# How much energy does a fast trap opening cost?

I want to cool a levitated Si nanoparticle by opening its trap from $\omega_0$ to $\omega_f$. Shortcuts to adiabaticity seem to allow any duration $t_f$. What does speed cost in energy, and is there a solvable case?

## Answer

**Model.** Take one centre-of-mass mode without damping or heating,

$$H=\frac{p^2}{2m}+\frac12m\omega^2(t)x^2,$$

with zero potential at the trap centre. Let $\omega^2$ jump and take any real value.

In the Lewis–Riesenfeld solution, an initial eigenstate $\phi_n$ remains a single rescaled function. Up to a time-dependent phase,

$$\psi_n=b^{-1/2}e^{im\dot b x^2/(2\hbar b)}\phi_n(x/b),\qquad \ddot b+\omega^2b=\frac{\omega_0^2}{b^3}.$$

The second relation is the Ermakov equation. The state ends as the $n$th eigenstate of the final trap if

$$b(0)=1,\quad b(t_f)=\gamma=\sqrt{\omega_0/\omega_f},\quad \dot b(0)=\dot b(t_f)=0.$$

Populations are then preserved, so a thermal state cools by the factor $\gamma^2$.

The expectation value of $H$ is

$$E_n(t)=\frac{(2n+1)\hbar}{4\omega_0}\left(\dot b^2+\omega^2b^2+\frac{\omega_0^2}{b^2}\right).$$

Substitute $\omega^2b^2=\omega_0^2/b^2-b\ddot b$ and integrate by parts. The boundary term vanishes, leaving the time average

$$\bar E=\frac{(2n+1)\hbar}{2\omega_0t_f}\int_0^{t_f}\left(\dot b^2+\frac{\omega_0^2}{b^2}\right)dt.$$

With $s=\omega_0t$, $\tau=\omega_0t_f$, $b'=db/ds$ and initial energy $E_0=(n+\frac12)\hbar\omega_0$,

$$\frac{\bar E}{E_0}=\frac1\tau\int_0^\tau\left(b'^2+b^{-2}\right)ds.$$

This ratio is independent of $n$, so it also holds for a thermal state of mean initial energy $E_0$.

**Closed-form minimum.** First fix the end values of $b$ and leave the slopes free. The integrand is convex for $b>0$, so the Euler–Lagrange equation $b''=-b^{-3}$ gives the global minimum:

$$b^2=(1+ks)^2-s^2,\qquad k=\frac{R-1}{\tau},\qquad R=\sqrt{\gamma^2+\tau^2}.$$

Along this path $b'^2=k^2-1+b^{-2}$ and $\int_0^\tau b^{-2}ds=\operatorname{arsinh}(\tau/\gamma)$, so

$$\frac{\bar E_{\min}}{E_0}=\frac{\gamma^2+1-2R}{\tau^2}+\frac2\tau\operatorname{arsinh}\frac\tau\gamma.$$

Flattening the ends over an interval $\delta$ restores zero slopes and changes the integral by $O(\delta)$. Thus $\bar E_{\min}$ is the infimum over shortcuts. It is approached by short pulses of $\omega^2$ at both ends, whose energy counts in the average, with $\omega^2=2\omega_0^2/b^4$ between them.

**General bound.** For any shortcut, drop the positive term $b^{-2}$ and apply the Cauchy–Schwarz inequality, $\int_0^\tau b'^2ds\ge(\gamma-1)^2/\tau$:

$$\bar E>E_0\frac{(\gamma-1)^2}{\tau^2}=\frac{(2n+1)\hbar}{2\omega_ft_f^2}\left(1-\sqrt{\frac{\omega_f}{\omega_0}}\right)^2.$$

As $\gamma\to\infty$ at fixed $\tau/\gamma$, both this bound and $\bar E_{\min}$ tend to

$$E_0\frac{\gamma^2}{\tau^2}=\frac{(2n+1)\hbar}{2\omega_ft_f^2}.$$

**Numbers.** Assume a model trap with $\omega_0/2\pi$ = 100 kHz and $\omega_f/2\pi$ = 1 kHz. Then $\gamma$ = 10, and the temperature falls by a factor of 100. In units of $E_0$:

| $t_f$ (µs) | Minimum | Bound $(\gamma-1)^2/\tau^2$ | Limit $\gamma^2/\tau^2$ |
|---|---|---|---|
| 2 | 51.4 | 51.3 | 63.3 |
| 10 | 2.15 | 2.05 | 2.53 |
| 50 | 0.154 | 0.0821 | 0.101 |

The bound lies below the minimum in each row. The limiting form exceeds the minimum in the first two, so at finite $\gamma$ it is not itself a bound.

The plot below shows the minimum, the bound and the limiting form against $t_f$ for the same trap, with $\omega_0/2\pi$ = 100 kHz and $\gamma$ = 10. For fast openings the minimum nearly coincides with the bound and falls as $t_f^{-2}$. For slower ones the term $b^{-2}$ dropped from the bound matters, so the minimum falls more slowly and crosses above the limiting form.

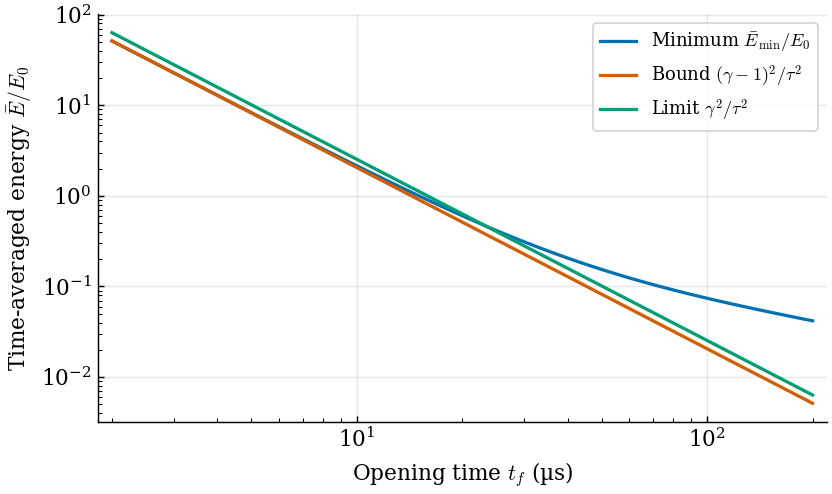

**Time at fixed energy.** Solving the bound for the duration gives

$$\boxed{t_f>\sqrt{\frac{(2n+1)\hbar}{2\bar E}}\left(\frac1{\sqrt{\omega_f}}-\frac1{\sqrt{\omega_0}}\right)}$$

For a budget $\bar E/E_0$ = 2, the model trap needs $t_f$ > 10.1 µs, and the closed-form minimum meets the budget at 10.4 µs. Opening instead to an assumed 10 Hz raises these times to 111.4 µs and 111.7 µs. At fixed $\bar E$, $n$ and $\omega_0$, the duration of a large expansion grows at least as $\omega_f^{-1/2}$.